# Coupled cluster Monte Carlo: the fixed point and the cluster weights

## 1. Premises

Take a fixed number of electrons in a finite set of real orthonormal spin orbitals, with a real symmetric Hamiltonian $\hat H$ that contains at most two-body terms. A reference determinant $|D_0\rangle$ divides the spin orbitals into occupied and virtual ones. The **level** of a determinant is the number of its electrons in virtual orbitals.

An **excitor** $\hat a_i$ of level $L_i\ge1$ is a product of $L_i$ annihilators of occupied orbitals and $L_i$ creators of virtual orbitals. There is one excitor for each excited determinant, and signs are fixed by $|D_i\rangle=\hat a_i|D_0\rangle$. The operators that occur in excitors all anticommute with one another, and each excitor contains an even number of them. Hence

$$\hat a_i\hat a_j=\hat a_j\hat a_i,\qquad \hat a_i^2=0. \tag{1}$$

A product of excitors vanishes if two of them share a spin orbital. Otherwise it turns $|D_0\rangle$ into a determinant, up to a sign, whose level is the sum of their levels.

Choose a set $P$ of retained excitors, whose highest level $l$ is the **truncation level**. Let $P_0$ be $P$ together with the reference label $0$. Give each member of $P_0$ a real **population** $N_i$, with $N_0>0$, and define

$$|\Psi\rangle=N_0\,e^{\hat T/N_0}|D_0\rangle,\qquad \hat T=\sum_{i\in P}N_i\hat a_i. \tag{2}$$

Write $t_i=N_i/N_0$ and $\hat t=\hat T/N_0$. By (1), the exponential series terminates.

The method is defined by the simultaneous update

$$N_i\to N_i-\delta\tau\,R_i,\qquad R_i=\langle D_i|(\hat H-S)|\Psi\rangle,\qquad i\in P_0. \tag{3}$$

The step $\delta\tau>0$ has the dimension of inverse energy, and the **shift** $S$ is a real energy.

## 2. The fixed point

> **Predict.** Suppose that (3) changes no population. Which equation determines $S$, and is $N_0$ determined at all?

Stationarity means $R_i=0$ for every $i\in P_0$. Divide these equations by $N_0$. Each excitor raises the level, so $\langle D_0|\hat t=0$ and $\langle D_0|e^{\hat t}|D_0\rangle=1$. The reference equation therefore reads

$$S=E,\qquad E\equiv\langle D_0|\hat H e^{\hat t}|D_0\rangle. \tag{4}$$

With this shift the remaining equations are

$$\langle D_i|(\hat H-E)\,e^{\hat t}|D_0\rangle=0,\qquad i\in P. \tag{5}$$

Equations (4) and (5) are the **projected coupled cluster equations**. Conversely, any solution of them makes every $R_i$ vanish when $S=E$. They contain neither $\delta\tau$ nor the overall scale of the populations, so $N_0$ is a free normalisation.

## 3. From projected to linked equations

The **linked equations** are

$$\langle D_0|e^{-\hat t}\hat He^{\hat t}|D_0\rangle=S,\qquad \langle D_i|e^{-\hat t}\hat He^{\hat t}|D_0\rangle=0\quad(i\in P). \tag{6}$$

> **Predict.** The extra factor $e^{-\hat t}$ acts on the bra by de-exciting it. What property of $P$ lets you insert this factor without changing the solutions?

It suffices that the de-excited bras stay in the space on which the equations are imposed. Let $V$ be the span of the determinants in $P_0$, and $\hat Q$ the orthogonal projector onto $V$. Call $V$ **closed under de-excitation** if $\hat a_k^\dagger$ maps $V$ into $V$ for every retained excitor $k\in P$.

For a closed space, $\hat t^\dagger$ and all its powers map $V$ into $V$. Thus $e^{\pm\hat t^\dagger}\hat Q=\hat Qe^{\pm\hat t^\dagger}\hat Q$, and the adjoint of this relation is

$$\hat Qe^{\pm\hat t}=\hat Qe^{\pm\hat t}\hat Q. \tag{7}$$

Collect the residuals of the projected and the linked equations in two vectors,

$$|r\rangle=\hat Q(\hat H-S)e^{\hat t}|D_0\rangle,\qquad |v\rangle=\hat Qe^{-\hat t}(\hat H-S)e^{\hat t}|D_0\rangle.$$

Apply (7) directly to $|v\rangle$. In $|r\rangle$, first insert $e^{\hat t}e^{-\hat t}=1$ after $\hat Q$ and then apply (7). The results are

$$|v\rangle=\hat Qe^{-\hat t}|r\rangle,\qquad |r\rangle=\hat Qe^{\hat t}|v\rangle. \tag{8}$$

Each vector vanishes if the other does. **For a closed space, the fixed points of (3) are the solutions of the linked equations (6).**

> **Predict.** Coupled cluster doubles (CCD) retains doubles and omits singles. Is its space closed?

It is, because closure refers to the retained excitors. Removing a double excitation from a double gives $|D_0\rangle$ or zero. A space containing all levels up to $l$ is closed as well, since de-excitation lowers the level.

## 4. Which clusters contribute

Expand (2) in ordered lists of excitors:

$$|\Psi\rangle=N_0\sum_{s\ge0}\frac1{s!}\sum_{i_1,\dots,i_s\in P}t_{i_1}\cdots t_{i_s}\,\hat a_{i_1}\cdots\hat a_{i_s}|D_0\rangle.$$

By (1), a list with a repeated excitor gives zero, and the $s!$ orderings of $s$ distinct excitors give equal terms. Call an unordered set $C$ of $s$ distinct excitors a **cluster** of size $s$. Summing its orderings cancels the factorial:

$$|\Psi\rangle=\sum_C\alpha_C\,\sigma_C|D_{m(C)}\rangle,\qquad \alpha_C=N_0\prod_{i\in C}\frac{N_i}{N_0}. \tag{9}$$

Here $\sigma_C|D_{m(C)}\rangle=\prod_{i\in C}\hat a_i|D_0\rangle$. The factor $\sigma_C$ is the reordering sign $\pm1$, or zero if two excitors share a spin orbital. The empty cluster has amplitude $N_0$ and gives the reference.

> **Predict.** The bras in (3) have level at most $l$. Can you drop every cluster whose total level exceeds $l$?

No. A two-body operator moves up to two electrons, so it can lower the level by up to two, and by no more. Thus $\langle D_i|(\hat H-S)|D_m\rangle$ vanishes for all $i\in P_0$ when the level of $D_m$ exceeds $l+2$. **Only clusters with**

$$\sum_{i\in C}L_i\le l+2 \tag{10}$$

**can contribute.** If the lowest retained level is $l_{\min}$, their size is at most $s_{\max}=\lfloor(l+2)/l_{\min}\rfloor$. For CCD, $l=l_{\min}=2$ and $s_{\max}=2$.

## 5. Sampling the clusters

Hold the populations fixed during one step, and let $N_{\rm ex}=\sum_{i\in P}|N_i|$ be nonzero. Draw a cluster in two stages.

1. Choose a size $s$ from $0,\dots,s_{\max}$ with normalised probabilities $p_{\rm size}(s)>0$.
2. Draw $s$ excitors independently and with replacement, each with probability $|N_i|/N_{\rm ex}$.

A draw that repeats an excitor, has $\sigma_C=0$ or violates (10) contributes zero. It still counts as an attempt, so the probabilities of the other draws stay as specified.

> **Predict.** What is the probability of obtaining a given cluster? Remember that (9) counts each unordered set once.

The set can be drawn in $s!$ mutually exclusive orders, all equally probable. Therefore

$$p_C=p_{\rm size}(s)\,s!\prod_{i\in C}\frac{|N_i|}{N_{\rm ex}}. \tag{11}$$

A drawn cluster reproduces its term in (9) on average if its weight satisfies $p_Cw_C=\alpha_C$. The **cluster weight** is thus

$$\boxed{w_C=\frac{N_0\prod_{i\in C}(N_i/N_0)}{p_{\rm size}(s)\,s!\prod_{i\in C}\left(|N_i|/N_{\rm ex}\right)}} \tag{12}$$

To turn the draws into an update, make $M$ independent attempts and write $H_{nm}=\langle D_n|\hat H|D_m\rangle$. For each surviving cluster, with $m=m(C)$, perform two operations.

- **Diagonal step.** If $m\in P_0$, add $-\delta\tau\,\sigma_Cw_C(H_{mm}-S)/M$ to $N_m$.
- **Spawning.** Choose $n\ne m$ with a probability $p_{\rm gen}(n|m)$ that is positive wherever $H_{nm}\ne0$. If $n\in P_0$, add $-\delta\tau\,\sigma_Cw_CH_{nm}/[M\,p_{\rm gen}(n|m)]$ to $N_n$.

In the mean, $p_{\rm gen}$ cancels, and the $M$ attempts cancel the factor $1/M$. Conditional on the present populations and shift, the mean change of $N_n$ is

$$\overline{\delta N_n}=-\delta\tau\sum_Cp_Cw_C\,\sigma_C\left(H_{n,m(C)}-S\,\delta_{n,m(C)}\right)=-\delta\tau\,R_n, \tag{13}$$

where the last equality uses (9) and (10). The mean step is (3), and it vanishes at the solutions of (4) and (5).

> **Predict.** Do clusters of the same size carry weights of different magnitude?

They do not, because the individual $|N_i|$ cancel in (12). With $x=N_{\rm ex}/N_0$ and $b_s=x^s/s!$,

$$w_C=\frac{N_0\,b_s}{p_{\rm size}(s)}\prod_{i\in C}\operatorname{sgn}N_i. \tag{14}$$

Assign this magnitude to every draw of size $s$, before any is discarded. The mean square weight is then $N_0^2\sum_sb_s^2/p_{\rm size}(s)$. Since the size probabilities sum to one, the Cauchy–Schwarz inequality gives

$$\sum_s\frac{b_s^2}{p_{\rm size}(s)}\ge Z^2,\qquad Z=\sum_{s=0}^{s_{\max}}b_s.$$

Equality holds when $p_{\rm size}(s)$ is proportional to $b_s$. The choice that minimises the mean square weight therefore gives all weights one magnitude:

$$p_{\rm size}(s)=\frac{x^s}{s!\,Z},\qquad |w_C|=N_0Z. \tag{15}$$

## 6. Two separated H₂ molecules at CCD level

In a minimal basis each molecule has a bonding orbital $g$ and an antibonding orbital $u$, even and odd under inversion through its centre. Take molecules A and B to be noninteracting, so that $\hat H=\hat H_A+\hat H_B$ conserves the electron number and parity of each. The reference has both $g$ orbitals doubly occupied.

The even two-electron determinants of one molecule are $g^2$ and $u^2$. Let $\Delta>0$ be the diagonal energy of $u^2$ above that of $g^2$, and let $\kappa>0$ be their coupling. Measure energies from that of the reference, so that $E$ is the correlation energy.

Let $\hat a_A$ and $\hat a_B$ perform $g^2\to u^2$ on the respective molecules. In the basis $D_0,D_A,D_B,D_{AB}$,

$$H=\begin{pmatrix}0&\kappa&\kappa&0\\\kappa&\Delta&0&\kappa\\\kappa&0&\Delta&\kappa\\0&\kappa&\kappa&2\Delta\end{pmatrix}.$$

Every other double changes a molecular electron number or parity. Its population starts at zero by choice and stays zero by the conservation laws. The wavefunction is

$$|\Psi\rangle=N_0|D_0\rangle+N_A|D_A\rangle+N_B|D_B\rangle+\frac{N_AN_B}{N_0}|D_{AB}\rangle.$$

The last term has level $4=l+2$. It has no population of its own, but it spawns onto both doubles. The residuals are

$$\frac{R_0}{N_0}=\kappa(t_A+t_B)-S,\qquad \frac{R_A}{N_0}=\kappa+(\Delta-S)\,t_A+\kappa t_At_B, \tag{16}$$

and $R_B$ follows by exchanging A and B.

> **Predict.** Insert the stationary shift into $R_A$. Does molecule B still affect molecule A?

With $S=\kappa(t_A+t_B)$, the term $-St_A$ contains $-\kappa t_At_B$, which cancels the contribution of the pair cluster. What remains is the linked equation of one molecule,

$$\kappa+\Delta t_A-\kappa t_A^2=0,\qquad t_\pm=\frac{\Delta\pm\Omega}{2\kappa},\qquad \Omega=\sqrt{\Delta^2+(2\kappa)^2}. \tag{17}$$

To choose between the roots, run (3) with $S$ reset to $\kappa(t_A+t_B)$ at each step. Then $N_0$ stays constant and $t_A\to t_A-\delta\tau(\kappa+\Delta t_A-\kappa t_A^2)$. The slope of this map at $t_\pm$ is $1\pm\delta\tau\,\Omega$. Hence $t_+$ repels, while $t_-$ attracts for $0<\delta\tau<2/\Omega$. At the attracting fixed point,

$$E=2\kappa t_-=\Delta-\Omega. \tag{18}$$

The two-by-two matrix of one molecule has the lower eigenvalue $(\Delta-\Omega)/2$. Equation (18) is twice this value, and so equals the lowest eigenvalue of $H$.

> **Predict.** What happens if the pair cluster is never drawn? What happens if $s!$ is omitted from (12)?

The pair term in (16) is multiplied by $\lambda=0$ in the first case and by $\lambda=2$ in the second. For $t_A=t_B=t$ and $S=2\kappa t$, stationarity becomes

$$\kappa+\Delta t+(\lambda-2)\kappa t^2=0.$$

The negative root gives $E_{\lambda=0}=\tfrac12\left(\Delta-\sqrt{\Delta^2+2(2\kappa)^2}\right)$ and $E_{\lambda=2}=-2\kappa^2/\Delta$. Agreement with (17) requires $\lambda=1$.

### Numerical illustration

Assume the model parameters $\kappa=$ 5 eV and $\Delta=$ 40 eV; the results below belong to this model. Take $N_0=$ 1000 and $\delta\tau=$ 0.01 eV⁻¹, which is below the stability limit $2/\Omega=$ 0.0485 eV⁻¹.

The fixed point has $t_-=$ −0.1231, $N_A=N_B=$ -123.1 and $S=E=$ −1.231 eV. Omitting the pair cluster would give −1.213 eV, and omitting the factorial would give −1.250 eV.

The correlation energy $E$ is plotted against the coupling $\kappa$ at fixed $\Delta=$ 40 eV for the three treatments of the pair cluster, with the present value $\kappa=$ 5 eV marked. The curves nearly coincide at weak coupling and separate as $\kappa$ grows. Omitting the pair cluster ($\lambda=0$) leaves the energy above the exact result (18), while omitting the factorial ($\lambda=2$) puts it below.

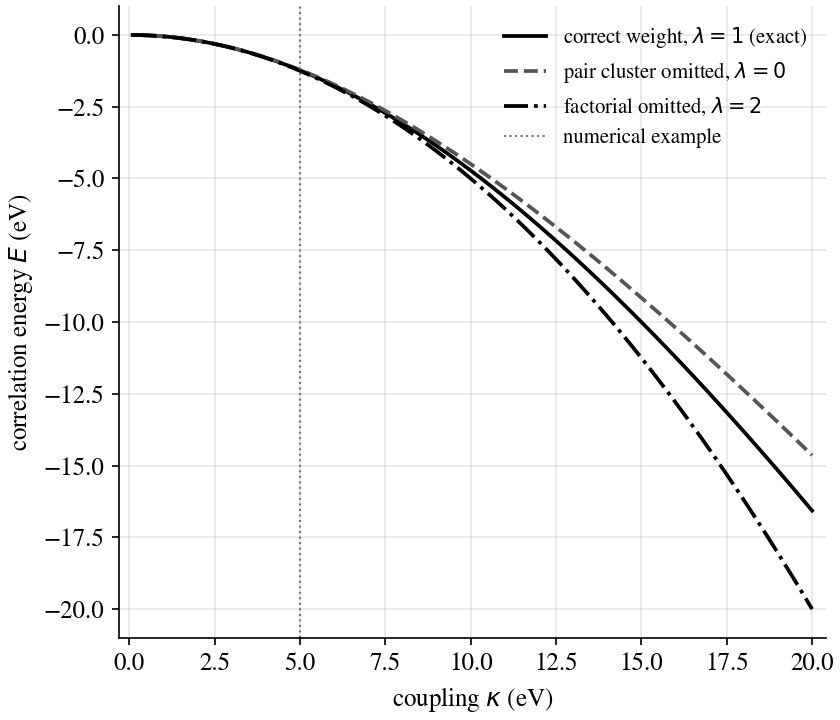

Here $x=$ 0.2462 and $Z=$ 1.277. Equation (15) assigns the probabilities 0.783, 0.193 and 0.0237 to sizes 0, 1 and 2. Each excitor is drawn with probability $1/2$, so half the draws of size 2 repeat an excitor.

> **Predict.** Which clusters change $N_A$, and what must their mean contributions add up to?

| Draw | Amplitude $\alpha_C$ | Probability $p_C$ | Weight $w_C$ | Mean contribution to $\delta N_A$ |
|---|---|---|---|---|
| empty | 1000 | 0.783 | 1276.5 | -50.000 |
| A | -123.1 | 0.0964 | -1276.5 | 50.758 |
| B | -123.1 | 0.0964 | -1276.5 | 0 |
| A and B | 15.15 | 0.0119 | 1276.5 | -0.758 |
| repeated excitor | none | 0.0119 | discarded | 0 |

The reference spawns $-\delta\tau\,\kappa N_0$ on average, the diagonal step on $D_A$ adds $-\delta\tau(\Delta-S)N_A$, and the pair cluster spawns $-\delta\tau\,\kappa N_AN_B/N_0$. The three contributions sum to zero, as (13) requires at the coupled cluster fixed point.